# Oxygen capture against radical recombination in a metal-oxide resist

## The model and the result

Take a model metal-oxide resist in which an electron beam has exposed a wide pad uniformly. At the end of the exposure, $t=0$, the pad contains metal-centred radicals at number density $R_0$. No further radicals are made, and their density $R(t)$ falls through two irreversible channels.

- **Oxygen capture.** A radical reacts with dissolved oxygen and becomes one oxidised site. With a bimolecular coefficient $k_{\mathrm O}$ and the oxygen density held at $C_s$, captures occur at the rate $k_1R$ per unit volume, where $k_1=k_{\mathrm O}C_s$.
- **Pair recombination.** Two radicals combine and leave no oxidised site. By convention, this channel acting alone gives $dR/dt=-k_2R^2$. Each event removes two radicals, so events occur at the rate $k_2R^2/2$ per unit volume.

Both coefficients are positive constants, $k_1$ in s$^{-1}$ and $k_2$ in cm$^3$/s. Let $X(t)$ be the density of oxidised sites formed after $t=0$, and $X_\infty$ its value when all radicals are gone. The fraction of the radicals turned into oxidised sites is then

$$
f=\frac{X_\infty}{R_0}=\frac{\ln(1+y)}{y},\qquad y=\frac{k_2R_0}{k_1}. \tag{1}
$$

The dimensionless number $y$ is the initial rate of loss by pairing, $k_2R_0^2$, divided by the initial rate of capture, $k_1R_0$. The first route to Eq. (1) follows a continuous density in time. The second counts individual reaction events and makes no use of the time course.

## Route 1: integrating the rate equations in time

The two channels act on the same population, so their rates add:

$$
\frac{dR}{dt}=-k_1R-k_2R^2,\qquad \frac{dX}{dt}=k_1R, \tag{2}
$$

with $R(0)=R_0$ and $X(0)=0$.

### The radical density

The first equation is of Bernoulli type and becomes linear in the reciprocal density $w=1/R$. Since $dw/dt=-R^{-2}\,dR/dt$,

$$
\frac{dw}{dt}=k_1w+k_2 .
$$

Its general solution is the constant $-k_2/k_1$ plus a multiple of $e^{k_1t}$. The initial value $w(0)=1/R_0$ fixes the multiple:

$$
w(t)=\left(\frac{1}{R_0}+\frac{k_2}{k_1}\right)e^{k_1t}-\frac{k_2}{k_1}
=\frac{(1+y)e^{k_1t}-y}{R_0}.
$$

Inverting, and multiplying numerator and denominator by $e^{-k_1t}$, gives

$$
R(t)=\frac{R_0\,e^{-k_1t}}{1+y\left(1-e^{-k_1t}\right)}. \tag{3}
$$

The numerator is the decay that capture would produce by itself. The denominator grows from 1 to $1+y$ and accounts for the additional loss by pairing.

### The oxidised sites

Call that denominator $z(t)$. Its differential is $dz=yk_1e^{-k_1t}\,dt$, so the captures in a time $dt$ are

$$
dX=k_1R\,dt=\frac{R_0}{y}\,\frac{dz}{z}.
$$

Integration from $z=1$ yields

$$
X(t)=\frac{R_0}{y}\,\ln\!\left[1+y\left(1-e^{-k_1t}\right)\right]. \tag{4}
$$

As $t\to\infty$ the bracket tends to $1+y$. Division by $R_0$ gives $f=\ln(1+y)/y$, which is Eq. (1).

### Two half-times

Setting $R=R_0/2$ in Eq. (3) gives the time $t_R$ at which half the radicals are gone. Setting $z=\sqrt{1+y}$ in Eq. (4) gives the time $t_X$ at which half the final oxidised sites exist:

$$
t_R=\frac{1}{k_1}\ln\!\left(1+\frac{1}{1+y}\right),\qquad
t_X=\frac{1}{k_1}\ln\!\left(1+\frac{1}{\sqrt{1+y}}\right). \tag{5}
$$

Because $\sqrt{1+y}<1+y$ for $y>0$, we have $t_X>t_R$: the build-up of oxidised sites lags behind the loss of radicals.

## Route 2: counting reaction events

Consider a closed, well-mixed volume $V$ that starts with $N=R_0V$ radicals. In a short time $dt$, each radical is captured with probability $k_1\,dt$, and each pair recombines with probability $(k_2/V)\,dt$, whatever happened earlier. With $n$ radicals present there are $n(n-1)/2$ pairs, so the total event rates are

$$
\text{capture: }\;k_1n,\qquad \text{pairing: }\;\frac{k_2}{V}\,\frac{n(n-1)}{2}.
$$

For large $n$ the pairing rate per unit volume approaches $k_2(n/V)^2/2$, in agreement with the convention for $k_2$.

### Which event comes next

When memoryless events compete, the probability that a given one happens first is its rate divided by the sum of the rates. The next event is therefore a capture with probability

$$
p_n=\frac{b}{b+n-1},\qquad b=\frac{2k_1V}{k_2}=\frac{2N}{y}. \tag{6}
$$

Let $E_n$ be the expected number of oxidised sites eventually produced by $n$ radicals. Then $E_0=0$, and $E_1=1$ because a lone radical has no partner. A capture makes one site and leaves $n-1$ radicals, while a pairing makes none and leaves $n-2$. Hence, for $n\ge2$,

$$
E_n=p_n\,(1+E_{n-1})+(1-p_n)\,E_{n-2}.
$$

Introduce the increment $\Delta_n=E_n-E_{n-1}$. Subtracting $E_{n-1}$ from both sides gives $\Delta_n=p_n-(1-p_n)\Delta_{n-1}$, which by Eq. (6) is

$$
(b+n-1)\,\Delta_n+(n-1)\,\Delta_{n-1}=b,\qquad \Delta_1=1. \tag{7}
$$

### Solving the recurrence

Equation (7) fixes each increment from the one before, so it has a single solution. That solution is

$$
\Delta_n=b\int_0^1(1-s)^{b-1}(1-2s)^{n-1}\,ds. \tag{8}
$$

For $n=1$ this equals 1, as required. For $n\ge2$, differentiate the product below and use $2(1-s)=1+(1-2s)$:

$$
\frac{d}{ds}\left[(1-s)^b(1-2s)^{n-1}\right]
=-(1-s)^{b-1}\left[(b+n-1)(1-2s)^{n-1}+(n-1)(1-2s)^{n-2}\right].
$$

The left side integrates to $-1$ between $s=0$ and $s=1$. Integrating the right side as well and multiplying both by $-b$ reproduces Eq. (7), which proves Eq. (8).

The expected yield $E_N$ is the sum of the increments from $n=1$ to $N$. The powers of $1-2s$ form a geometric series, so the expected oxidised fraction is

$$
f_N=\frac{E_N}{N}=\frac{b}{N}\int_0^1(1-s)^{b-1}\,\frac{1-(1-2s)^N}{2s}\,ds. \tag{9}
$$

### The limit of many radicals

Let $N$ and $V$ grow at fixed $R_0$, so that $y$ stays fixed and $b=2N/y$ grows. With $u=bs$, Eq. (9) becomes

$$
f_N=\int_0^{b}\left(1-\frac{u}{b}\right)^{b-1}\frac{1-(1-yu/N)^N}{yu}\,du .
$$

The first factor tends to $e^{-u}$, and the power in the second tends to $e^{-yu}$. For $b\ge2$ the first factor is at most $e^{-u/2}$. The second factor is the average of $N$ powers of a number between $-1$ and $1$, so its magnitude is at most 1. The dominated convergence theorem then allows the limit to be taken under the integral:

$$
f=\lim_{N\to\infty}f_N=\frac{J(y)}{y},\qquad
J(y)=\int_0^\infty e^{-u}\,\frac{1-e^{-yu}}{u}\,du .
$$

Here $J(0)=0$, and differentiation with respect to $y$ removes the $u$ from the denominator:

$$
J'(y)=\int_0^\infty e^{-(1+y)u}\,du=\frac{1}{1+y}.
$$

Thus $J(y)=\ln(1+y)$, and Eq. (1) follows a second time.

## The result for a high-dose pad

Equation (1) can be written as $f=\int_0^1 dv/(1+yv)$, which shows that $f$ falls steadily from 1 towards 0 as $y$ grows. For small $y$ it behaves as $1-y/2$. The density of oxidised sites nevertheless keeps rising with $R_0$:

$$
X_\infty=\frac{k_1}{k_2}\,\ln\!\left(1+\frac{k_2R_0}{k_1}\right). \tag{10}
$$

Logarithmic differentiation, with $k_1$ proportional to $C_s$, gives its sensitivities to radical density and to oxygen:

$$
S=\frac{\partial\ln X_\infty}{\partial\ln R_0}=\frac{y}{(1+y)\ln(1+y)},\qquad
\frac{\partial\ln X_\infty}{\partial\ln C_s}=1-S .
$$

For a model pad, assume the values $k_{\mathrm O}$ = 10⁻²⁰ cm$^3$/s, $C_s$ = 10¹⁸ cm$^{-3}$ and $k_2$ = 10⁻²¹ cm$^3$/s, so that $k_1$ = 0.0100 s$^{-1}$. The table uses four assumed radical densities, of which the third represents the high-dose pad. All numbers that follow belong to this model.

| $R_0$ (cm$^{-3}$) | $y$ | $f$ | $X_\infty$ (cm$^{-3}$) |
|---|---|---|---|
| 10¹⁸ | 0.100 | 0.953 | 9.53 × 10¹⁷ |
| 10¹⁹ | 1 | 0.693 | 6.93 × 10¹⁸ |
| 10²⁰ | 10 | 0.240 | 2.40 × 10¹⁹ |
| 2 × 10²⁰ | 20 | 0.152 | 3.04 × 10¹⁹ |

In the high-dose pad, 24.0 % of the radicals become oxidised sites and the rest recombine. Doubling $R_0$ raises $X_\infty$ by a factor of 1.27. The sensitivities are $S$ = 0.379 and $1-S$ = 0.621, so the oxidised density responds more strongly to a small relative change in oxygen than to the same change in radical density. Equation (5) gives $t_R$ = 8.70 s and $t_X$ = 26.4 s.

The radical density $R_0$ is varied in the plot of Eq. (10), with $k_{\mathrm O}$ and $k_2$ held at their model values, for $C_s$ = 10¹⁸ cm$^{-3}$ and for oxygen densities ten times lower and higher. While $y\ll1$, nearly every radical is captured and the curves follow $X_\infty=R_0$ whatever the oxygen density. Around $y=1$, which for the model pad lies at $R_0$ = 1.00 × 10¹⁹ cm$^{-3}$, pairing bends them towards logarithmic growth, and more oxygen moves this bend to higher $R_0$.

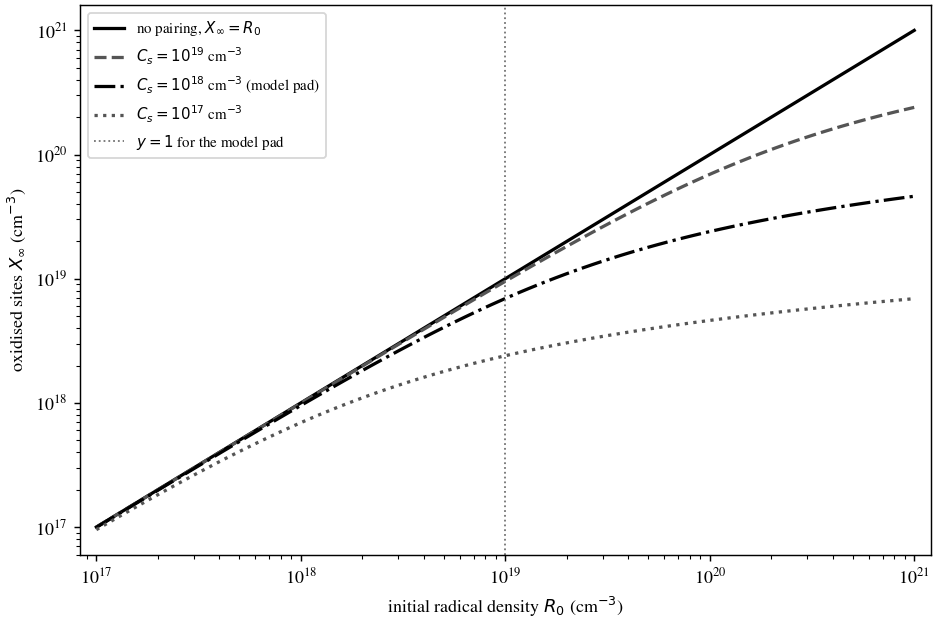

## What each route assumes

### Premises common to both

Both routes start from a uniform population with no source after $t=0$. Both admit two irreversible channels, with one site per capture, two radicals lost per pairing, and no radical regenerated by the products. Both take the radicals to be well mixed, so that their positions do not enter the pairing rate. Both hold the oxygen density fixed and let the reactions run to completion.

### Premises of Route 1

Route 1 treats the density as a continuous, deterministic quantity and sets the pair loss proportional to its square. In the counting model, the mean pair loss is proportional instead to

$$
\langle n(n-1)\rangle=\langle n\rangle^2+\operatorname{Var}(n)-\langle n\rangle ,
$$

where angle brackets denote averages over repeated histories. Equation (2) corresponds to keeping the first term on the right.

Route 1 also needs $k_1$ and $k_2$ separately, as constants in time. In return it gives the whole history: if the reactions are stopped at a finite time, Eq. (4) replaces Eq. (10).

### Premises of Route 2

Route 2 assumes memoryless events in a closed volume with a definite initial count, every pair being equally likely to react. The coefficients enter Eq. (6) through their ratio. Multiplying both by the same positive function of time therefore leaves the final fraction unchanged, provided the reactions still run to completion.

This route reaches Eq. (1) through the additional limit $N\to\infty$. At finite $N$ its result is Eq. (9), evaluated here for closed cubes at the density of the high-dose pad.

| $N$ | Cube edge (nm) | $f_N$ | Excess of $f_N$ over $f$ (% of $f$) |
|---|---|---|---|
| 10 | 4.64 | 0.2666 | 11 |
| 100 | 10 | 0.2423 | 1.0 |
| 1000 | 21.5 | 0.2400 | 0.10 |

In all three cubes the expected oxidised fraction exceeds the continuum value $f$ = 0.2398, and the excess shrinks as the cube grows.

### The shared premise of fixed oxygen

Suppose each capture consumes one oxygen molecule. The high-dose pad then uses 24.0 times the oxygen initially dissolved in it, so fixed oxygen requires resupply.

Let the film have thickness $h$, oxygen diffusivity $D$ and an impermeable substrate. Let its oxygen density $C$ start at $C_s$ and stay at $C_s$ on the top surface. At depth $x$, the deficit $\delta=C_s-C$ obeys

$$
\frac{\partial\delta}{\partial t}=D\,\frac{\partial^2\delta}{\partial x^2}+k_{\mathrm O}CR .
$$

The source term is at most $k_{\mathrm O}C_sR_0$. By the comparison principle for the diffusion equation, $\delta$ cannot exceed the steady profile for that constant source, $(k_{\mathrm O}C_sR_0/D)(hx-x^2/2)$. This profile peaks at the substrate, so

$$
\frac{\delta}{C_s}\le\varepsilon=\frac{k_{\mathrm O}R_0h^2}{2D}. \tag{11}
$$

Take $\varepsilon<1$, and let Eq. (2) hold at each depth with the local coefficient $k_{\mathrm O}C$ in place of $k_1$. Of each small loss of radicals, the share $k_{\mathrm O}C/(k_{\mathrm O}C+k_2R)$ is then captured. By Eq. (11), this share lies between $1-\varepsilon$ and 1 times $k_1/(k_1+k_2R)$, whose integral over $R$ from 0 to $R_0$ is Eq. (10). The oxidised fraction at every depth therefore lies between $(1-\varepsilon)f$ and $f$.

With assumed values $h$ = 30 nm and $D$ = 10⁻⁹ cm$^2$/s, oxygen depletion lowers the oxidised fraction of the high-dose pad by at most 0.45 % of the value given by Eq. (1).